## Uptake in a very deep hole: from linear to square-root dosing

A cylindrical hole of diameter $d$ extends from its mouth at $z=0$ to a depth far beyond the reach of the reactant. Its wall is initially bare and can take up $K$ molecules per unit area. Let $\theta(z,t)$ be the fraction of this capacity in use. The equivalent saturated wall length is

$$L=\int_0^\infty \theta\,dz ,$$

so that the wall has taken up $\pi d K L$ molecules in total. Let $\varphi(z,t)$ be the number of molecules that strike unit wall area per unit time at depth $z$. The mouth fluence is $Q=\int_0^t\varphi(0,t')\,dt'$, and $s$ is the reaction probability of a molecule on the bare wall. The result to be derived is

$$\boxed{L=d\sqrt{\frac{2}{3s}}\;\sqrt{u+e^{-u}-1}\,,\qquad u=\frac{sQ}{K}}$$

### Common model

**Uptake.** Langmuir uptake is irreversible and has the rate

$$K\frac{\partial\theta}{\partial t}=s(1-\theta)\,\varphi .\tag{1}$$

Define the local exposure $w(z,t)=(s/K)\int_0^t\varphi(z,t')\,dt'$. At the mouth $w=u$. Integration of (1) from a bare wall gives

$$\theta=1-e^{-w}.\tag{2}$$

**Transport.** Molecules collide with the wall and not with one another, and they leave it with a cosine distribution. Let $\alpha$ be the angle between the flight direction and the tube axis, and $\beta$ the azimuth measured from the inward normal. The flight has the axial displacement $\zeta=d\cos\beta\cot\alpha$, and the directional probability is $\pi^{-1}\sin^2\!\alpha\,\cos\beta\,d\alpha\,d\beta$. Hence

$$\langle\zeta^2\rangle=\frac{d^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\!\beta\,d\beta\int_0^{\pi}\cos^2\!\alpha\,d\alpha=\frac{2d^2}{3}.$$

For gas density $n$ and mean speed $\bar v$, the impingement rate is $\varphi=n\bar v/4$. Unit length of tube holds $n\pi d^2/4$ molecules and receives $\pi d\,n\bar v/4$ wall hits per unit time, so the mean time between hits is $d/\bar v$. Successive displacements are independent and have zero mean. The diffusion coefficient is therefore

$$D=\frac{\langle\zeta^2\rangle}{2\,d/\bar v}=\frac{d\bar v}{3}.$$

The number of molecules that pass inward through a cross-section per unit time follows from Fick's law:

$$J=-\frac{\pi d^2}{4}\,D\,\frac{\partial n}{\partial z}=-\frac{\pi d^3}{3}\,\frac{\partial\varphi}{\partial z}.\tag{3}$$

**Quasi-steady balance.** With gas storage neglected, the drop of $J$ along the hole equals the wall uptake, $-\partial J/\partial z=\pi d\,s(1-\theta)\varphi$. With (3),

$$\frac{\partial^2\varphi}{\partial z^2}=\kappa^2(1-\theta)\,\varphi,\qquad \kappa^2=\frac{3s}{d^2}.\tag{4}$$

### First derivation: the exposure profile

This route finds the profile of $w$ at a fixed time and integrates the coverage over it.

Multiply (4) by $s/K$ and integrate over time. The left side becomes $\partial^2w/\partial z^2$. By (1), the right side becomes $\kappa^2\int_0^t(\partial\theta/\partial t')\,dt'=\kappa^2\theta$. With (2), the exposure at any one time obeys

$$\frac{d^2w}{dz^2}=\kappa^2\left(1-e^{-w}\right).\tag{5}$$

Time appears solely through the boundary value $w(0)=u$.

The other boundary condition is that $w$ stays bounded at depth. Since $w\ge0$, equation (5) makes $w$ convex. A bounded convex function on a half-line cannot increase, so $w$ tends to a limit $w_\infty\ge0$ and its slope tends to zero. A nonzero $w_\infty$ would leave the second derivative at a positive limit, and the slope could not then settle at zero. Thus $w\to0$ and $dw/dz\to0$.

Multiply (5) by $2\,dw/dz$ and integrate from depth $z$ to infinity:

$$\left(\frac{dw}{dz}\right)^2=2\kappa^2F(w),\qquad F(w)=w+e^{-w}-1 .\tag{6}$$

The integration constant is zero because $F(0)=0$. The exposure falls with depth, so

$$\frac{dw}{dz}=-\kappa\sqrt{2F(w)} .$$

Now use $w$ in place of $z$ as the integration variable. As $z$ runs from $0$ to infinity, $w$ runs from $u$ to $0$, and

$$L=\int_0^\infty\theta\,dz=\int_0^u\frac{1-e^{-w}}{\kappa\sqrt{2F(w)}}\,dw .$$

The numerator is $F'(w)$, and $F'/\sqrt{2F}$ is the derivative of $\sqrt{2F}$. Therefore

$$L=\frac{\sqrt{2F(u)}}{\kappa}=\frac{d}{\sqrt{3s}}\sqrt{2\left(u+e^{-u}-1\right)},$$

which is the boxed result.

### Second derivation: lengthening the hole at its mouth

This route finds no profile. It asks how the total uptake changes when a short piece of tube is placed in front of the hole.

**Step 1: $L$ depends on the mouth exposure alone.** Equation (4) is linear in $\varphi$. For a given coverage profile its bounded solution is $\varphi(z,t)=\varphi(0,t)\,g(z)$ with $g(0)=1$, where $g$ is fixed by the coverage. Since $du=(s/K)\,\varphi(0,t)\,dt$, equation (1) becomes

$$\frac{\partial\theta}{\partial u}=(1-\theta)\,g .$$

Time has dropped out. Two holes that start bare and reach the same $u$ have the same coverage, whatever the shape and spacing of the pulses. One function $L(u)$ therefore describes every such hole, with $L(0)=0$.

**Step 2: add a segment.** Take a hole with mouth exposure $u$. Place a bare segment of the same diameter and of small length $\delta$ in front of it before dosing starts, and dose the combined hole until the old mouth has again received the exposure $u$. By step 1, the old part again has the equivalent length $L(u)$. Let the new mouth then have the exposure $u+\delta u$.

All molecules taken up behind the old mouth have passed through it. Their number is $\pi dK\,L(u)$. The time integral of (3) across the segment gives the same number:

$$\frac{\pi d^3}{3}\,\frac{K}{s}\,\frac{\delta u}{\delta}=\pi dK\,L(u)+O(\delta).$$

Hence

$$\delta u=\frac{3s}{d^2}\,L(u)\,\delta+O(\delta^2).\tag{7}$$

**Step 3: count the uptake again.** The combined hole is itself a very deep hole that started bare. Its equivalent length is therefore $L(u+\delta u)$. It is also the sum of the old part and the segment, whose coverage is $1-e^{-u}$ to leading order:

$$L(u+\delta u)=L(u)+\left(1-e^{-u}\right)\delta+O(\delta^2).\tag{8}$$

**Step 4: eliminate the segment.** Divide the change of $L$ in (8) by $\delta u$ from (7) and let $\delta\to0$:

$$L\,\frac{dL}{du}=\frac{d^2}{3s}\left(1-e^{-u}\right).\tag{9}$$

The left side is the derivative of $L^2/2$. Integration from $L(0)=0$ gives

$$L^2=\frac{2d^2}{3s}\int_0^u\left(1-e^{-u'}\right)du'=\frac{2d^2}{3s}\left(u+e^{-u}-1\right).$$

The positive root is the boxed result.

### What each route assumes

Both routes use a circular hole of constant diameter, cosine re-emission, a constant temperature, and diffusion on scales longer than one diameter. Both also use irreversible uptake at a rate proportional to $\varphi$, an initially bare wall, and reaction products that affect neither the gas flow nor the free sites. The routes differ in the following premises.

| Premise | First derivation | Second derivation |
|---|---|---|
| Gas storage | needed to vanish in the time-integrated balance | neglected at each instant, so that $L$ depends on $u$ alone |
| Great depth | sets the integration constant in (6) to zero | makes the lengthened hole equivalent to the original one |
| Mathematical form | second-order boundary-value problem for $w(z)$ | first-order initial-value problem for $L(u)$ |

The first row has a consequence for pulsed dosing. With gas storage retained, the balance reads

$$\frac{\pi d^2}{4}\frac{\partial n}{\partial t}=\frac{\pi d^3}{3}\frac{\partial^2\varphi}{\partial z^2}-\pi dK\frac{\partial\theta}{\partial t}.$$

Integrate it from an empty hole before the first pulse to an empty hole after a purge. The storage term integrates to zero, and (5) follows again. Within the first derivation, the law after a complete purge thus needs no quasi-steady premise.

The second row shows what changes in a hole of finite depth $H$ with an inert, closed bottom. Equation (5) still holds, now with $dw/dz=0$ at $z=H$, and the integration constant becomes $-2\kappa^2F(w(H))$. In the second derivation, the added segment changes the depth from $H$ to $H+\delta$. The uptake is then a function of two variables, and (9) no longer closes.

### The two dosing regimes

For small $u$, $F(u)=u^2/2-u^3/6+\dots$, whereas for large $u$, $F(u)/u\to1$. The limiting laws are

$$L\simeq d\sqrt{\frac{s}{3}}\,\frac{Q}{K}\quad(u\to0),\qquad L\simeq d\sqrt{\frac{2Q}{3K}}\quad(u\to\infty).$$

The first is linear in the fluence and contains $s$. The second grows as its square root and does not contain $s$: the supply through the saturated part of the hole then sets the uptake. The two laws cross where the fluence $Q$ is twice $K/s$.

For $u>0$, the inequalities $e^{-u}<1$ and $e^{-u}<1-u+u^2/2$ give $F<u$ and $F<u^2/2$. The length therefore lies below both limiting laws. The local dosing exponent is

$$\frac{d\ln L}{d\ln Q}=\frac{u\left(1-e^{-u}\right)}{2\left(u+e^{-u}-1\right)},$$

which tends to 1 for small $u$ and to 1/2 for large $u$.

The mouth exposure $u$ is the horizontal axis of the figure, which shows the scaled length $\kappa L$ with its two limiting laws; in this form the curves hold for any $d$, $s$ and $K$. The full result leaves the linear law and bends over to the square-root law. At $u=2$, where the limiting laws cross, it reaches only 0.75 of their common value.

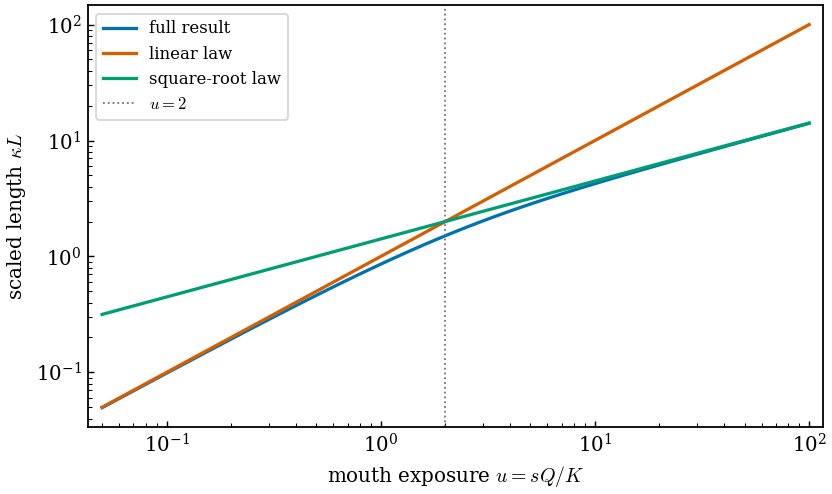

### HF pulses into an alumina-lined hole

Consider a model hole of diameter 100 nm with an alumina lining, dosed with HF. The assumed reaction probability is $s=$ 0.01, and the assumed capacity is $K=$ 10¹⁵ HF molecules per cm². Each rectangular pulse lasts 0.02 s and holds the HF pressure at the mouth at 1 Pa and 500 K. Between pulses the hole is purged completely.

With the molecular mass $m=$ 20.006 amu, the kinetic flux $p/\sqrt{2\pi mk_BT}$ is 2.63 × 10¹⁸ cm⁻² s⁻¹. One pulse thus delivers the fluence 5.27 × 10¹⁶ cm⁻² and adds 0.527 to $u$. The decay length of the flux on a bare wall is $1/\kappa=$ 577 nm, which is longer than the diameter.

| Pulses | $u$ | $L$ (nm) | Linear law (nm) | Square-root law (nm) | Local exponent |
|---|---|---|---|---|---|
| 1 | 0.527 | 280 | 304 | 593 | 0.920 |
| 2 | 1.05 | 518 | 608 | 838 | 0.853 |
| 5 | 2.63 | 1070 | 1520 | 1330 | 0.717 |
| 20 | 10.5 | 2520 | 6080 | 2650 | 0.552 |
| 100 | 52.7 | 5870 | 3.04 × 10⁴ | 5930 | 0.510 |

After the first pulse the linear law is the closer bound, and after the last it is the square-root law.

The coverage has a tail beyond $L$. From (6), the depth at which the exposure has fallen to $w_1$ is

$$z_1=\frac{1}{\kappa}\int_{w_1}^{u}\frac{dw}{\sqrt{2F(w)}} .$$

After 100 pulses the coverage falls to 0.01 at a depth of 8290 nm. The model hole is taken to be much deeper than this.

The law can also be inverted for the dose. For a required length $L$, set $G=3sL^2/(2d^2)$, so that $u+e^{-u}-1=G$. With $y=e^{-u}=1+G-u$, this becomes $-y\,e^{-y}=-e^{-1-G}$. Since $0<y<1$ for $u>0$, the principal branch $W_0$ of the Lambert function applies:

$$u=1+G+W_0\!\left(-e^{-1-G}\right).$$

An equivalent length of 1000 nm requires $u=$ 2.41, a fluence of 2.41 × 10¹⁷ cm⁻². This equals the fluence of 4.57 pulses. The square-root law alone would give 2.85 pulses and the linear law 3.29 pulses. Both are too few, because both laws overestimate the length that a given fluence produces.